# Cube-root softening of a critical anti-spring gravimeter: inference from frequencies

## Model and conventions

- A silicon flexure carries a bonded tungsten load. The flexure is treated as massless, and the total moving mass is $m$.
- The mass is guided along one chip axis. Displacement $y$ is positive along the gravity component $g$ on that axis.
- The flexure force opposes gravity. Near its zero-stiffness inflection it is
$$F(y)=mg_0+k_3y^3,\qquad k_3>0. \tag{1}$$
- Damping is neglected, and frequencies are those of small oscillations about equilibrium.
- Tilting the chip changes $g$. The offset $a$ is the change of $g$ from a reference tilt, and $a_c$ is the offset at which $g=g_0$. Hence $\delta g=g-g_0=a-a_c$.

## Problem

The following data were made for this exercise and rounded as readings are.

| Point $i$ | $a_i$ (mm/s²) | $f_i$ (Hz) |
|---|---|---|
| 1 | 10 | 2.09 |
| 2 | 15 | 2.75 |
| 3 | 20 | 3.18 |
| 4 | 25 | 3.52 |
| 5 | 30 | 3.80 |

Each frequency has an independent standard error $\sigma_f$ = 0.005 Hz, rounding included. The offsets are taken as error-free.

In a sixth run, at offset $a_1$, an actuator adds a force $P$ = 2.00 × 10⁻⁶ N along $+y$, with standard error 2 × 10⁻⁸ N. The force does not depend on $y$. The frequency becomes $f_P$ = 3.02 Hz, with the same $\sigma_f$.

Find $a_c$, $\kappa=k_3/m$, $m$ and $k_3$, with standard errors. Then predict the displacement sensitivity at $a_*$ = 8 mm/s².

## Softening law

Equilibrium requires $mg=F(y)$, so
$$k_3y^3=m\,\delta g,\qquad y=\left(\frac{\delta g}{\kappa}\right)^{1/3},$$
with the real cube root, which has the sign of $\delta g$. The local stiffness is $F'(y)=3k_3y^2$. Dividing by $m$ gives
$$\omega_0^2=3\kappa y^2=3\left(\frac{k_3}{m}\right)^{1/3}|\delta g|^{2/3}. \tag{2}$$

For $\delta g\neq0$, differentiating $mg=F(y)$ with respect to $g$ gives the static sensitivity
$$S=\frac{dy}{dg}=\frac{m}{F'(y)}=\frac{1}{\omega_0^2}\propto|\delta g|^{-2/3}. \tag{3}$$

Raise (2) to the power $3/2$:
$$z\equiv\omega_0^3=B\,|a-a_c|,\qquad B=3\sqrt3\,\sqrt{\kappa}. \tag{4}$$

The cubed angular frequency is therefore linear in offset on each side of the critical load.

## Which side of the critical load?

Write $z_i=(2\pi f_i)^3$.

- Since $z_1<z_2$, (4) places $a_c$ below the midpoint of $a_1$ and $a_2$. Points 2 to 5 thus lie above $a_c$.
- If $a_c$ lay between $a_1$ and that midpoint, then $z_1+z_2=B(a_2-a_1)$. The offsets are equally spaced, so this sum would equal $z_3-z_2$.
- The data give $z_1+z_2$ = 7420 s⁻³ and $z_3-z_2$ = 2820 s⁻³. The sum is more than twice the step, so point 1 also lies above $a_c$.

For all five points,
$$z_i=A+Ba_i,\qquad A=-Ba_c.$$

## Weighted line

Since $\delta z=3\omega^2\,\delta\omega$ to first order,
$$\sigma_i=6\pi\omega_i^2\sigma_f,\qquad p_i=\sigma_i^{-2}.$$
The weights use the measured $\omega_i=2\pi f_i$ and are held fixed in the fit. Define
$$S_n=\sum_i p_ia_i^n,\quad T_n=\sum_i p_ia_i^nz_i,\quad D=S_0S_2-S_1^2.$$

Minimising $\sum_i p_i(z_i-A-Ba_i)^2$ gives
$$A=\frac{S_2T_0-S_1T_1}{D},\qquad B=\frac{S_0T_1-S_1T_0}{D}. \tag{5}$$

The inverse of the normal matrix is the covariance matrix, with variances $V_A$, $V_B$ and covariance $C$:
$$V_A=\frac{S_2}{D},\qquad V_B=\frac{S_0}{D},\qquad C=-\frac{S_1}{D}. \tag{6}$$

Numerically, $A$ = −3420 s⁻³ and $B$ = 5.69 × 10⁵ m⁻¹ s⁻¹.

| Point | Fitted frequency (Hz) | $(z_i-A-Ba_i)/\sigma_i$ |
|---|---|---|
| 1 | 2.093 | -0.64 |
| 2 | 2.743 | 1.33 |
| 3 | 3.179 | 0.25 |
| 4 | 3.519 | 0.11 |
| 5 | 3.805 | -0.91 |

The squares in the last column sum to $\chi^2$ = 3.08. Five points and two fitted parameters leave three degrees of freedom. For Gaussian errors in $z_i$ and a correct line, $\chi^2$ has mean 3 and standard deviation $\sqrt6$. The value found is below $3+\sqrt6$, so the line is kept.

## Critical offset and cubic coefficient per mass

From (4),
$$a_c=-\frac AB,\qquad \kappa=\frac{B^2}{27}.$$

Small errors in the fitted line give
$$\delta a_c=-\frac{\delta A+a_c\,\delta B}{B},\qquad \frac{\delta\kappa}{\kappa}=2\frac{\delta B}{B}.$$

Squaring, averaging and inserting (6):
$$\sigma_c^2=\frac{S_2-2a_cS_1+a_c^2S_0}{DB^2},\qquad \frac{\sigma_\kappa}{\kappa}=\frac{2\sqrt{V_B}}{B}. \tag{7}$$

Results:

- $a_c$ = 6.004 mm/s², standard error 0.037 mm/s².
- $\kappa$ = 1.20 × 10¹⁰ m⁻² s⁻², relative standard error 0.73 percent.

## Mass from the added force

Frequencies under tilt alone determine $k_3/m$, since (2) contains no other combination of $k_3$ and $m$. The force run separates them. Its equilibrium is
$$mg+P=mg_0+k_3y^3.$$

The force acts as an extra offset $b=P/m$. It adds no stiffness because it does not depend on $y$. With $z_P=(2\pi f_P)^3$,
$$a_P\equiv\frac{z_P-A}{B}=a_1+b,\qquad m=\frac{P}{a_P-a_1}. \tag{8}$$

The equivalent offset is $b$ = 8.01 mm/s².

The plot below shows the cubed angular frequency against offset, with (4) drawn for the fitted $B$ and $a_c$. The five tilt runs lie close to the rising branch, which reaches zero at $a_c$ = 6.004 mm/s². The force run is placed on this branch at its measured $z_P$, and its horizontal distance from point 1 is $b$.

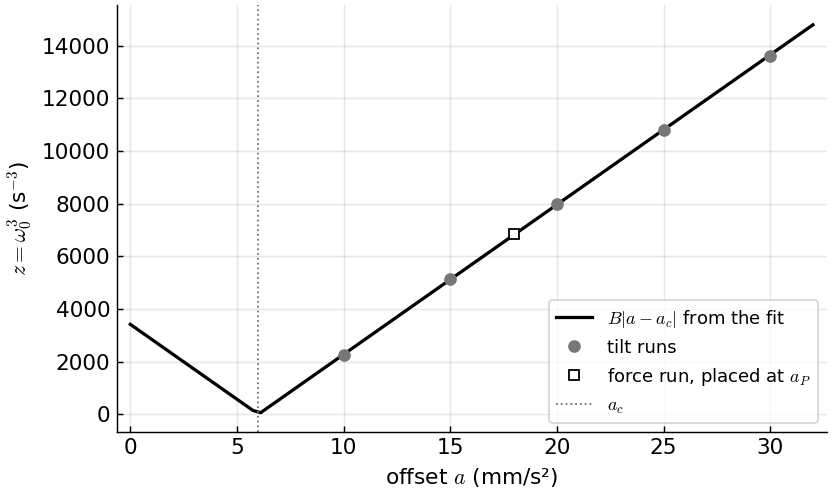

To first order,
$$\delta b=\frac{\delta z_P-\delta A-a_P\,\delta B}{B}.$$
The errors of $z_P$ and $P$ are independent of each other and of the line. Therefore
$$\sigma_b^2=\frac{\sigma_{z_P}^2+V_A+a_P^2V_B+2a_PC}{B^2},\qquad \left(\frac{\sigma_m}{m}\right)^2=\left(\frac{\sigma_P}{P}\right)^2+\left(\frac{\sigma_b}{b}\right)^2. \tag{9}$$

Here $\sigma_{z_P}=6\pi(2\pi f_P)^2\sigma_f$. The result is $m$ = 2.50 × 10⁻⁴ kg, with relative standard error 1.3 percent.

## Cubic stiffness, with its correlation

Now
$$k_3=\kappa m=\frac{B^2P}{27b}.$$

The errors of $\kappa$ and $m$ both contain $\delta B$. Collect the elementary errors before squaring:
$$\frac{\delta k_3}{k_3}=\frac{\delta P}{P}+\frac{-\delta z_P+\delta A+q\,\delta B}{Bb},\qquad q=2b+a_P.$$

It follows that
$$\left(\frac{\sigma_{k_3}}{k_3}\right)^2=\left(\frac{\sigma_P}{P}\right)^2+\frac{\sigma_{z_P}^2+V_A+q^2V_B+2qC}{B^2b^2}. \tag{10}$$

Thus $k_3$ = 3.00 × 10⁶ N/m³, with relative standard error 1.6 percent.

## Predicted sensitivity

Equations (3) and (4) give, for $a>a_c$,
$$S(a)=(A+Ba)^{-2/3},\qquad \frac{\sigma_S}{S}=\frac23\,\frac{\sqrt{V_A+a^2V_B+2aC}}{A+Ba}. \tag{11}$$

| Offset (mm/s²) | $S$ (s²) | Relative standard error (percent) |
|---|---|---|
| 10 | 0.00578 | 0.44 |
| 8 | 0.00918 | 1.0 |

One s² is one millimetre per mm/s². Of the two offsets, the one closer to $a_c$ has the larger sensitivity and the larger relative error.

At $a=a_c$ the square root in (11) equals $B\sigma_c$. For $\sigma_c\ll a-a_c\ll a_1-a_c$ this gives
$$\frac{\sigma_S}{S}\simeq\frac{2\sigma_c}{3(a-a_c)}.$$
In that range the relative error grows as $\delta g^{-1}$, while $S$ grows as $\delta g^{-2/3}$.

The divergence belongs to the derivative. A finite step $\Delta g$ from the critical load displaces equilibrium by $(\Delta g/\kappa)^{1/3}$. For $\Delta g$ = 0.01 mm/s² this is 0.00941 mm.

## Two systematic errors

**Offset scale.** Let the true offsets be $(1+\epsilon)a_i$. The true slope is then $B/(1+\epsilon)$, and both $a_c$ and $b$ are multiplied by $1+\epsilon$. The corrected parameters follow from the inferred ones by these factors:

| Parameter | Factor |
|---|---|
| $a_c$ | $1+\epsilon$ |
| $\kappa$ | $(1+\epsilon)^{-2}$ |
| $m$ | $(1+\epsilon)^{-1}$ |
| $k_3$ | $(1+\epsilon)^{-3}$ |

The fitted $z$ values do not change, so $\chi^2$ cannot reveal $\epsilon$.

**Residual linear stiffness.** Add $k_1y$ to (1), with $u=k_1/m>0$. Then
$$\delta g=uy+\kappa y^3,\qquad \omega_0^2=u+3\kappa y^2.$$

At fixed $\delta g\neq0$, first order in $u$ gives $\delta y=-u/(3\kappa y)$. Hence
$$\delta(\omega_0^2)=u+6\kappa y\,\delta y=-u,\qquad \delta z=-\tfrac32u\omega_0. \tag{12}$$

To this order the added stiffness lowers the frequency: the smaller displacement removes $2u$ from $\omega_0^2$, while the linear term adds $u$.

Take an assumed $\sqrt u/2\pi$ = 0.2 Hz. At point 1, $u/\omega_1^2$ = 0.0092. Putting $\delta z_i=-\frac32u\omega_i$ in place of $z_i$ in (5) gives the shifts $\delta A$ and $\delta B$ of the line. The resulting biases, inferred minus true, are:

- for $a_c$: 0.046 mm/s²;
- for $\kappa$: −0.49 percent.

If $u$ is known, these biases are subtracted from the inferred values. Repeating the same runs does not average them out, because every repetition has the same $\delta z_i$.